# Appendix: Drain current of a floating-body transistor near breakdown

## Setting and conventions

An n-channel transistor in a thin silicon-on-insulator film has source, drain and gate contacts, but no body contact. Electrons leave the source and cross a high-field region at the drain, where impact ionisation creates electron–hole pairs. The electrons of these pairs go to the drain; the holes move into the film and bias the source junction forward. The source then injects further electrons, as the emitter of a parasitic bipolar transistor whose base is the film.

All currents are magnitudes. Current is counted positive into the drain and out of the source. The symbols are:

- $I_\mathrm{ch}$: the channel electron current incident on the high-field region, taken at the actual body potential;
- $I_C$: the bipolar electron current incident on the same region, before multiplication;
- $I_\mathrm{in}=I_\mathrm{ch}+I_C$: the total incident electron current;
- $M\ge 1$: the electron current leaving the region at the drain side, divided by $I_\mathrm{in}$;
- $I_B$: the hole current consumed outside the region, by recombination in the film or by flow into the source;
- $\beta=I_C/I_B>0$: the parasitic bipolar gain.

The premises are a steady state, no gate current, no junction leakage, no hole current entering from the drain, and one common $M$ for channel and bipolar electrons. The drain current is therefore $I_D=MI_\mathrm{in}$.

The model device has a film thickness of 20 nm, an assumed acceptor density of 10¹⁷ cm$^{-3}$ and an assumed surface band bending $\psi_s$ of 0.8 V. With the compiled static dielectric constant of silicon, $\varepsilon_r=$ 11.7 at 300 K (Ioffe Institute), the depletion approximation for a thick body gives

$$
x_d=\sqrt{\frac{2\varepsilon_r\varepsilon_0\psi_s}{qN_A}},
$$

which is 102 nm. The film is thinner than $x_d$, so in this approximation it is fully depleted before avalanche holes enter it.

The operating point has $I_\mathrm{ch}=$ 30 mA and a voltage $V=$ 4 V across the high-field region. The gain is assumed to be $\beta=$ 0.5. The multiplication is assumed to follow

$$
M=\frac{1}{1-(V/V_B)^n},\qquad 0\le V<V_B,
$$

with assumed parameters $V_B=$ 6 V and $n=$ 4. This gives $M=$ 1.25 at the operating point. The currents and voltages calculated below are results of this model.

## A wrong attempt

**This section contains an error, and its final result is wrong.**

The incident current consists of the channel and bipolar parts,

$$
I_\mathrm{in}=I_\mathrm{ch}+I_C. \tag{W1}
$$

The avalanche multiplies the incident current by $M$, so the hole current sent into the film is taken to be

$$
I_h=MI_\mathrm{in}. \tag{W2}
$$

The body has no contact, so all these holes serve as base current:

$$
I_B=I_h,\qquad I_C=\beta I_B=\beta MI_\mathrm{in}. \tag{W3}
$$

Insertion into (W1) gives $I_\mathrm{in}(1-\beta M)=I_\mathrm{ch}$, and hence

$$
I_D^\mathrm{wrong}=\frac{MI_\mathrm{ch}}{1-\beta M}. \tag{W4}
$$

At the operating point this wrong formula gives 99.2 mA. It places the divergence at $M=1/\beta$, which is 2 here. For $\beta<1$ the assumed multiplication law turns this condition into

$$
V_c^\mathrm{wrong}=V_B(1-\beta)^{1/n}, \tag{W5}
$$

or 5.05 V.

## The symptom

Switch the avalanche off by setting $M=1$. No pairs are created, no holes enter the film, and the bipolar transistor has no base current. The drain current must then equal $I_\mathrm{ch}$. Equation (W4) instead gives

$$
I_D^\mathrm{wrong}(M=1)=\frac{I_\mathrm{ch}}{1-\beta}.
$$

For the assumed gain this is 2 times the channel current, without a single ionisation event. For $\beta>1$ the result is negative.

The terminal currents show the same fault at every $M$. The source carries the electrons that reach the high-field region. It also carries one unit of charge for each hole consumed: either the hole enters the source, or the source supplies the electron with which it recombines. Thus

$$
I_S=I_\mathrm{in}+I_B.
$$

With no gate current and no body contact, the steady state requires $I_S=I_D$. The wrong attempt has $I_B=MI_\mathrm{in}$, so

$$
I_S-I_D=(1+M)I_\mathrm{in}-MI_\mathrm{in}=I_\mathrm{in}\ne 0.
$$

At the operating point its source current exceeds its drain current by 79.6 mA.

## The faulty line

The faulty line is (W2). The factor $M$ counts the electrons that leave the high-field region for each electron that enters. One of these $M$ electrons is the incident electron itself, which brought no hole with it. The avalanche creates $M-1$ pairs on average, and therefore $M-1$ holes:

$$
I_h=(M-1)I_\mathrm{in}. \tag{1}
$$

Current conservation proves (1) without a choice of ionisation coefficients. Let the region extend from $x=0$ on the source side to $x=L$ on the drain side. In the steady state, the sum of the electron current $I_n$ and the hole current $I_p$ is the same at both ends. At the drain side $I_n(L)=MI_\mathrm{in}$ and $I_p(L)=0$. At the source side $I_n(0)=I_\mathrm{in}$. Hence

$$
I_p(0)=MI_\mathrm{in}-I_\mathrm{in}=(M-1)I_\mathrm{in}.
$$

Two ionisation models confirm the count.

**Equal coefficients.** Let electrons and holes ionise with the same coefficient $\alpha(x)$, and let $\Lambda=\int_0^L\alpha\,dx<1$. Since $I_n+I_p=I_D$ throughout the region,

$$
\frac{dI_n}{dx}=\alpha(I_n+I_p)=\alpha I_D.
$$

Integration gives $I_D-I_\mathrm{in}=\Lambda I_D$, so $M=1/(1-\Lambda)$. The total generation is $\Lambda I_D=(M-1)I_\mathrm{in}$. The assumed voltage law is this model with $\Lambda=(V/V_B)^n$.

**Ionisation by electrons alone.** With coefficient $\alpha_n(x)$ and $\Lambda_n=\int_0^L\alpha_n\,dx$, the equation $dI_n/dx=\alpha_nI_n$ gives $M=e^{\Lambda_n}$. The total generation is $(e^{\Lambda_n}-1)I_\mathrm{in}$, which is again $(M-1)I_\mathrm{in}$.

## The mended derivation

In a fully floating body, the holes supplied by the avalanche equal the holes consumed:

$$
I_B=(M-1)I_\mathrm{in}. \tag{2}
$$

The definition of the bipolar gain gives

$$
I_C=\beta I_B=\beta(M-1)I_\mathrm{in}.
$$

Adding the channel current yields

$$
I_\mathrm{in}=I_\mathrm{ch}+\beta(M-1)I_\mathrm{in}
\quad\Longrightarrow\quad
I_\mathrm{in}=\frac{I_\mathrm{ch}}{1-\beta(M-1)}.
$$

Multiplication at the drain gives the result

$$
\boxed{I_D=\frac{MI_\mathrm{ch}}{1-\beta(M-1)}},\qquad \beta(M-1)<1. \tag{3}
$$

Both tests that exposed the error are now passed. At $M=1$, equation (3) gives $I_D=I_\mathrm{ch}$. The source current is $I_\mathrm{in}+(M-1)I_\mathrm{in}=MI_\mathrm{in}$, equal to the drain current.

### The feedback loop

The reciprocal of the denominator in (3) is the sum of a feedback series. An incident current $I_\mathrm{ch}$ creates the hole current $(M-1)I_\mathrm{ch}$, which induces a further incident electron current $\beta(M-1)I_\mathrm{ch}$. Each later round multiplies the contribution by the same loop gain $g=\beta(M-1)$. For $0\le g<1$,

$$
I_\mathrm{in}=I_\mathrm{ch}\sum_{k=0}^{\infty}g^k=\frac{I_\mathrm{ch}}{1-g}.
$$

At the operating point $g=$ 0.123. The wrong attempt uses the loop gain $\beta M$, which is 0.623. Its excess is $\beta$, the bipolar response to the one hole wrongly assigned to each incident electron.

### Divergence at finite multiplication

For constant $\beta$, the current in (3) diverges as $M$ approaches

$$
M_c=1+\frac1\beta \tag{4}
$$

from below. This value is finite for every $\beta>0$, so the drain current diverges before $M$ does. For the assumed gain, $M_c=$ 3.

The assumed voltage law gives $(V/V_B)^n=1-1/M$. At $M=M_c$ the right-hand side is $1/(1+\beta)$, and the critical voltage is

$$
V_c=\frac{V_B}{(1+\beta)^{1/n}}. \tag{5}
$$

This is 5.42 V, below $V_B$. Substituting the voltage law into (3) also gives

$$
I_D=\frac{I_\mathrm{ch}}{1-(1+\beta)(V/V_B)^n}
=\frac{I_\mathrm{ch}}{1-(V/V_c)^n},\qquad 0\le V<V_c. \tag{6}
$$

The floating body thus keeps the form of the multiplication law and replaces $V_B$ by $V_c$. For $I_\mathrm{ch}$, $\beta$, $V_B$ and $n$ independent of $V$, expansion about $V_c$ gives

$$
\frac{I_D}{I_\mathrm{ch}}\sim\frac{1}{n(1-V/V_c)}\qquad (V\to V_c^-).
$$

A current ratio $G=I_D/I_\mathrm{ch}>1$ is reached at

$$
V_G=V_c\left(1-\frac1G\right)^{1/n},\qquad
M_G=\frac{1+\beta}{\beta+1/G}.
$$

For $G=10$ the model gives $V_G=$ 5.28 V and $M_G=$ 2.50. The drain current is then ten times the channel current, although the avalanche multiplies the incident current by $M_G$ alone; the bipolar feedback supplies the remaining factor.

The divergence does not require $M$ to have a pole. With ionisation by electrons alone, $M=e^{\Lambda_n}$ is finite for every finite $\Lambda_n$, but (4) is met at $\Lambda_n=\ln(1+1/\beta)$. For the assumed gain this is 1.10.

### The role of the missing body contact

Let a body contact remove a fixed fraction $f$ of the avalanche holes, with $0\le f\le1$. The remaining base current is $I_B=(1-f)(M-1)I_\mathrm{in}$, and the same steps give

$$
I_D=\frac{MI_\mathrm{ch}}{1-\beta(1-f)(M-1)},
\qquad \beta(1-f)(M-1)<1.
$$

The fully floating body is the case $f=0$. Complete hole removal, $f=1$, leaves $I_D=MI_\mathrm{ch}$; the separate divergence of the feedback loop disappears.

### Steady state during a discharge pulse

Let the stored excess hole charge be $Q=\tau I_B$, with constant $\tau$, and let the bipolar current follow $I_C=\beta I_B$ at each instant. For constant $I_\mathrm{ch}$ and $M$, hole conservation gives

$$
\frac{dQ}{dt}=(M-1)\left(I_\mathrm{ch}+\beta\frac Q\tau\right)-\frac Q\tau
=(M-1)I_\mathrm{ch}-\frac{1-\beta(M-1)}{\tau}Q.
$$

Starting from $Q(0)=0$, the solution below the divergence is

$$
Q(t)=\frac{(M-1)I_\mathrm{ch}\tau}{1-\beta(M-1)}
\left(1-e^{-t/\tau_s}\right),\qquad
\tau_s=\frac{\tau}{1-\beta(M-1)}.
$$

For an assumed $\tau$ of 2 ns, the settling time $\tau_s$ is 2.28 ns. At the end of a 100 ns pulse, the remaining relative deviation from the steady charge is 9.1 × 10⁻²⁰. The steady result (3) therefore applies to the later part of this model pulse.

At $\beta(M-1)=1$ the charge grows linearly with time for $I_\mathrm{ch}>0$. Above this value it grows exponentially. No steady state with positive current exists there, so the negative values of (3) beyond its pole are not drain currents of the device.

## Size of the error

At the same $I_\mathrm{ch}$ and $M$, equations (W4) and (3) have the ratio

$$
\frac{I_D^\mathrm{wrong}}{I_D}
=\frac{1-\beta(M-1)}{1-\beta M}
=1+\frac{\beta}{1-\beta M},\qquad \beta M<1. \tag{7}
$$

The ratio exceeds 1 throughout this range. The model values are:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Hole current into the film (mA) | 99.2 | 8.42 |
| Source current (mA) | 179 | 42.6 |
| Drain current (mA) | 99.2 | 42.6 |
| Multiplication at divergence | 2 | 3 |
| Voltage at divergence (V) | 5.05 | 5.42 |

The slip multiplies the drain current by 2.33 at the operating point, an overestimate of 133 %. It lowers the predicted critical voltage by 0.376 V.

The error does not vanish at low multiplication: (7) tends to $1/(1-\beta)$ as $M\to1$. At the other end, it diverges as $M\to1/\beta$ from below. The mended current at that point is finite,

$$
I_D\left(M=\frac1\beta\right)=\frac{I_\mathrm{ch}}{\beta^2},\qquad 0<\beta<1,
$$

which is 120 mA for the model device. The true pole lies one unit of $M$ higher, since $M_c-1/\beta=1$. That unit is the incident electron, which passes through the avalanche without bringing a hole.

The wrong drain current starts at twice the mended one and pulls further away as $V$ approaches $V_c^\mathrm{wrong}$, where the mended current is still finite. The curves show both currents against $V$ below that voltage, together with the current $MI_\mathrm{ch}$ without bipolar feedback, for fixed $I_\mathrm{ch}=$ 30 mA, $\beta=$ 0.5, $V_B=$ 6 V and $n=$ 4.

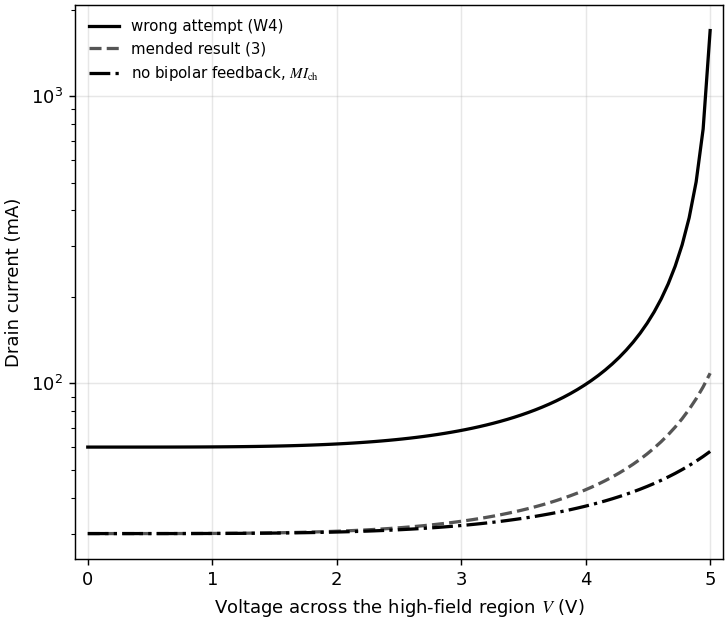

